# Gibbs–Duhem integration: how a starting error travels along a vapour-pressure curve

## Problem

A simulation is to supply the vapour-pressure curve of methane for the design of a process-gas supply, from the triple point towards the critical point. The method is Gibbs–Duhem integration. One sample of liquid and one of vapour are held at the same temperature $T$ and pressure $p$, without exchanging molecules. Their mean enthalpies and volumes give the slope of the coexistence curve. An integrator follows that slope from a starting point supplied by a separate calculation, and that starting point carries an error.

Here a van der Waals fluid stands in for methane and takes the place of both simulated samples:

$$p=\frac{k_BT}{v-b}-\frac{a}{v^2},\qquad a=\frac{27(k_BT_c)^2}{64\,p_c},\qquad b=\frac{k_BT_c}{8p_c}. \tag{1}$$

In (1), $v$ is the volume per molecule, $k_B$ is Boltzmann's constant, and $T_c$ and $p_c$ are the critical temperature and pressure. The model has no solid phase, so an assumed temperature $T_0$ stands for the triple point. All numerical results belong to this model and are not data for real methane.

| Quantity | Value | Status |
|---|---|---|
| Critical temperature $T_c$ | 190 K | assumed |
| Critical pressure $p_c$ | 4.5 MPa | assumed |
| Triple-point temperature $T_0$ | 90 K | assumed |
| Starting error $\delta T_0$ | +0.1 K | given |
| Temperatures to report | 120, 150, 170 and 180 K | given |
| Allowed temperature error at the last point | 0.25 K | given |

Call the model's own coexistence curve $p_{\rm sat}(T)$ the *true curve*, and the solution of the integration the *traced curve*. The integration starts at the pressure $p_0=p_{\rm sat}(T_0)$, but at the temperature $T_0+\delta T_0$.

1. Derive the differential equation that the integrator follows, and find the quantity that it conserves.
2. Derive the temperature error at fixed pressure and the pressure error at fixed temperature, to first order in $\delta T_0$.
3. Evaluate both errors at the listed temperatures.
4. Check the results without linearising.
5. Find the starting accuracy needed to meet the allowed error, and compare with a run that starts at the hot end.
6. Find where the traced curve ends.

## Solution

### Conventions and premises

The enthalpy $h$, entropy $s$, volume $v$ and chemical potential $\mu$ are per molecule, and $\beta=1/(k_BT)$. The symbol $\Delta$ means vapour minus liquid at the same $T$ and $p$. An error $\delta$ means traced minus true. The subscript 0 marks the start.

The fluid has one component. Each sample stays in its own homogeneous phase, whether that phase is stable or metastable, so each has a smooth chemical potential $\mu(T,p)$. The differences $\Delta h$ and $\Delta v$ are nonzero. The derivation takes them as free of sampling noise and takes the differential equation as solved without step error, which isolates the effect of the start.

### 1. The equation and its conserved quantity

For each phase the Gibbs–Duhem relation reads

$$d\mu=-s\,dT+v\,dp .$$

Since $dT=-T\,d\beta/\beta$ and $\mu=h-Ts$, it follows that

$$d(\beta\mu)=\mu\,d\beta+Ts\,d\beta+\beta v\,dp=h\,d\beta+\beta v\,dp .$$

The entropy has dropped out, and the coefficients that remain are the averages that the two samples supply. Define the dimensionless mismatch of the chemical potentials, $\varphi=\beta\,\Delta\mu$, and subtract the liquid's equation from the vapour's:

$$d\varphi=\Delta h\,d\beta+\beta\,\Delta v\,dp . \tag{2}$$

On the true curve $\varphi=0$, so $d\varphi=0$ along it. With $dp=p\,d\ln p$, equation (2) becomes the Clapeyron equation in the form to be integrated:

$$\frac{d\ln p}{d\beta}=-\frac{\Delta h}{\beta p\,\Delta v}=-\frac{\Delta h}{\Delta Z}. \tag{3}$$

Here $Z=\beta pv$ is the compressibility factor. Because $\Delta Z$ is a pure number, the slope has the unit of energy.

Equation (2) holds wherever both phases exist, on the true curve or off it. Inserting (3) into (2) therefore gives $d\varphi=0$ along every solution of (3), whatever its starting point:

$$\varphi(T,p)=\varphi_0\quad\text{along the traced curve}. \tag{4}$$

The integrator follows a contour line of $\varphi$. The true curve is the contour $\varphi=0$, and a faulty start selects a neighbouring contour. Equation (3) contains nothing that pulls the solution back to $\varphi=0$.

### 2. Propagation of the starting error

The partial derivatives of $\varphi$ follow from (2):

$$\left(\frac{\partial\varphi}{\partial T}\right)_p=-\frac{\Delta h}{k_BT^2},\qquad \left(\frac{\partial\varphi}{\partial\ln p}\right)_T=\Delta Z .$$

The start lies a distance $\delta T_0$ from the true curve at fixed pressure. To first order its mismatch is

$$\varphi_0=-\frac{\Delta h_0\,\delta T_0}{k_BT_0^2}. \tag{5}$$

With $\Delta h_0>0$, a start that is too hot gives $\varphi_0<0$. The vapour then has the lower chemical potential, and the liquid sample is superheated.

Now take a later point of the true curve, at temperature $T$. At the same pressure the traced curve lies at $T+\delta T$, where by (4) the mismatch is still $\varphi_0$. The same expansion gives

$$\delta T=-\frac{k_BT^2}{\Delta h}\,\varphi_0 . \tag{6}$$

Inserting (5) eliminates $\varphi_0$:

$$\boxed{\;\delta T=A\,\delta T_0,\qquad A=\left(\frac{T}{T_0}\right)^2\frac{\Delta h_0}{\Delta h}\;} \tag{7}$$

The amplification factor $A$ needs the temperatures and enthalpy differences that the run already produces. Since (7) is linear, a standard uncertainty of the start is multiplied by the same factor, and the resulting errors at all points are fully correlated.

Expanding at fixed temperature instead gives the relative pressure error:

$$\delta\ln p=\frac{\varphi_0}{\Delta Z}=-\frac{\Delta h_0\,\delta T_0}{k_BT_0^2\,\Delta Z}. \tag{8}$$

The signs of (7) and (8) are opposite: a rising curve that is shifted to higher temperature lies at lower pressure. Both formulas are first order in the offset, so they take $\Delta h/T^2$ and $\Delta Z$ as constant across the gap between the two curves.

### 3. Numbers for the model

Integrating $p=-(\partial f/\partial v)_T$ with (1) gives the Helmholtz energy per molecule,

$$f=-k_BT\ln\frac{v-b}{b}-\frac{a}{v}+f_{\rm t}(T).$$

The term $f_{\rm t}$ depends on temperature alone and cancels from every difference between the phases. With $s=-(\partial f/\partial T)_v$ and $h=f+Ts+pv$, the liquid volume $v_l$ and vapour volume $v_v$ give

$$\Delta h=a\left(\frac1{v_l}-\frac1{v_v}\right)+p\,\Delta v,\qquad \varphi=\beta\,\Delta h-\ln\frac{v_v-b}{v_l-b}. \tag{9}$$

To find the volumes, introduce $t=T/T_c$, $P=p/p_c$ and the reduced density $r=3b/v$. Equation (1) becomes $P=8tr/(3-r)-3r^2$, or

$$r^3-3r^2+\frac{8t+P}{3}\,r-P=0 . \tag{10}$$

Where (10) has three real roots, the largest is the liquid and the smallest is the vapour. The true vapour pressure at each temperature is the pressure at which these two roots make $\varphi=0$ in (9).

The assumed critical constants give $a$ = 4.03 meV nm³ and $b$ = 0.0729 nm³. At $T_0$ the solution is $p_0$ = 85.9 kPa, with $v_l$ = 0.0876 nm³ and $v_v$ = 14.00 nm³. The two terms of the enthalpy difference are

$$\Delta h_0=45.65\ \mathrm{meV}+7.46\ \mathrm{meV}=53.11\ \mathrm{meV}.$$

With $k_BT_0$ = 7.756 meV, the difference in compressibility factor is $\Delta Z_0$ = 0.962, and the slope (3) is -55.2 meV. Equation (5) gives the mismatch that the run carries along:

$$\varphi_0=-\frac{53.11\ \mathrm{meV}}{7.756\ \mathrm{meV}}\times\frac{0.1\ \mathrm{K}}{90\ \mathrm{K}}=-0.00761.$$

At the last point, 180 K, the enthalpy difference has fallen to 21.99 meV. Equation (7) gives

$$\delta T=0.1\ \mathrm{K}\times\left(\frac{180\ \mathrm{K}}{90\ \mathrm{K}}\right)^2\times\frac{53.11\ \mathrm{meV}}{21.99\ \mathrm{meV}}=0.966\ \mathrm{K}.$$

The temperature ratio contributes a factor of 4.00 and the shrinking enthalpy difference a factor of 2.42. The other points follow in the same way.

| $T$ (K) | $p_{\rm sat}$ (kPa) | $\Delta h$ (meV) | $\Delta Z$ | $A$ | $\delta T$ (K) | $\delta\ln p$ (%) |
|---|---|---|---|---|---|---|
| 90 | 85.9 | 53.11 | 0.962 | 1 | 0.100 | -0.79 |
| 120 | 522.3 | 49.08 | 0.858 | 1.92 | 0.192 | -0.89 |
| 150 | 1622.2 | 40.59 | 0.673 | 3.63 | 0.363 | -1.13 |
| 170 | 2839.3 | 30.31 | 0.482 | 6.25 | 0.625 | -1.58 |
| 180 | 3611.8 | 21.99 | 0.343 | 9.66 | 0.966 | -2.22 |

Over this range the temperature error grows by a factor of 9.66, while the relative pressure error grows by the smaller factor $\Delta Z_0/\Delta Z$ = 2.81. Both describe the same displaced curve, so a quoted error has to say which variable is held fixed.

### 4. Checks without linearising

Equation (4) locates the traced curve without any integration. Evaluating (9) at the faulty start gives $\varphi_0$ = -0.007601, against -0.007609 from (5). Solving $\varphi(T+\delta T,p)=\varphi_0$ at each tabulated pressure then gives the full temperature error.

| $T$ (K) | $\delta T$ from (7) (K) | $\delta T$ from (4) and (9) (K) |
|---|---|---|
| 120 | 0.1924 | 0.1925 |
| 150 | 0.3635 | 0.3640 |
| 170 | 0.6253 | 0.6276 |
| 180 | 0.9662 | 0.9762 |

The two columns differ most in the last row, by 1.0 %.

A second check integrates (3) itself. One classical fourth-order Runge–Kutta step in $\beta$, from the faulty start to 120 K, gives a pressure of 517.73 kPa. The contour $\varphi=\varphi_0$ passes through 517.75 kPa at that temperature, and the true vapour pressure is 522.35 kPa. The step error is less than a tenth of the offset from the true curve. Refining the step cannot remove that offset, because the numerical solution converges to the contour $\varphi=\varphi_0$.

### 5. Error budget

To keep the error at the last point within 0.25 K, equation (7) requires

$$|\delta T_0|\le\frac{0.25\ \mathrm{K}}{9.66}=0.0259\ \mathrm{K}.$$

The given start misses this requirement. By (5), the separate calculation that fixes the start must deliver the chemical-potential difference to within

$$|\Delta\mu_0|=\frac{\Delta h_0\,|\delta T_0|}{T_0}\le 0.0153\ \mathrm{meV}$$

per molecule, which is 1.47 J/mol.

Equation (7) holds in either direction. A run that starts at the pressure $p_{\rm sat}$ of the last point, with the same error of 0.1 K, arrives at $p_0$ with an error of $\delta T_0/A$ = 0.0103 K. The gain arises because the same temperature error at the hot end corresponds to a mismatch $\varphi_0$ that is smaller by the factor $A$. Two runs with equal $\varphi_0$ trace the same curve, whichever end they start from.

The temperature error $\delta T$ at fixed pressure is plotted from (7) for a run from each end, both starting with an error of 0.1 K, and the points are the cold-start results without linearising. From the cold end the error grows and passes the allowed 0.25 K between 120 and 150 K, whereas from the hot end it shrinks as the run proceeds. On the logarithmic axis the two curves have the same shape, because they differ only by the constant ratio 9.66 of their mismatches $\varphi_0$.

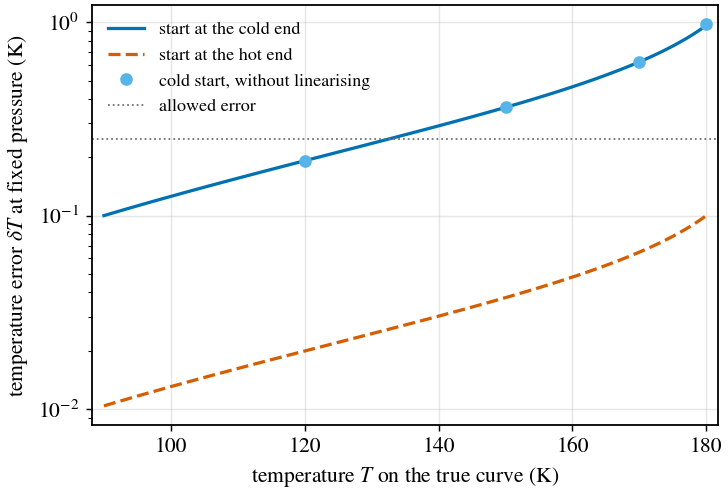

Conservation of $\varphi$ also allows a finished run to be repaired. A free-energy calculation at any one point of the traced curve gives $\varphi_0$. Equation (6), evaluated with the traced values of $T$ and $\Delta h$, then gives the first-order error to subtract at every point. At the last pressure this moves the traced temperature from 180.976 K to 179.986 K, against the true 180 K, which is within the allowed error.

### 6. Where the traced curve ends

As the critical point is approached, $v_l$ and $v_v$ merge. Both $\Delta h$ and $\Delta Z$ tend to zero, so the first-order errors (7) and (8) diverge. Equation (4) shows what happens without linearising. At the critical point the phases are identical and $\varphi=0$, so a contour with $\varphi_0\ne0$ cannot reach it.

Here $\varphi_0<0$, and the traced curve runs on the low-pressure side of the true curve. It ends on the liquid spinodal, where the liquid root of (10) merges with the middle root and the superheated liquid ceases to exist. The three roots sum to 3, so a double root $r_l$ leaves $r_v=3-2r_l$ for the vapour. Matching the other two coefficients of (10) gives

$$P=r_l^2\,(3-2r_l),\qquad t=\frac{r_l\,(3-r_l)^2}{4},\qquad 1<r_l<\frac32 .$$

Inserting these into (9) turns $\varphi=\varphi_0$ into one equation for $r_l$, with the solution $r_l$ = 1.195. The traced curve therefore ends at 185.0 K and 3.92 MPa. A starting error of 0.1 K at the model's triple point stops the integration 5.0 K short of its critical temperature.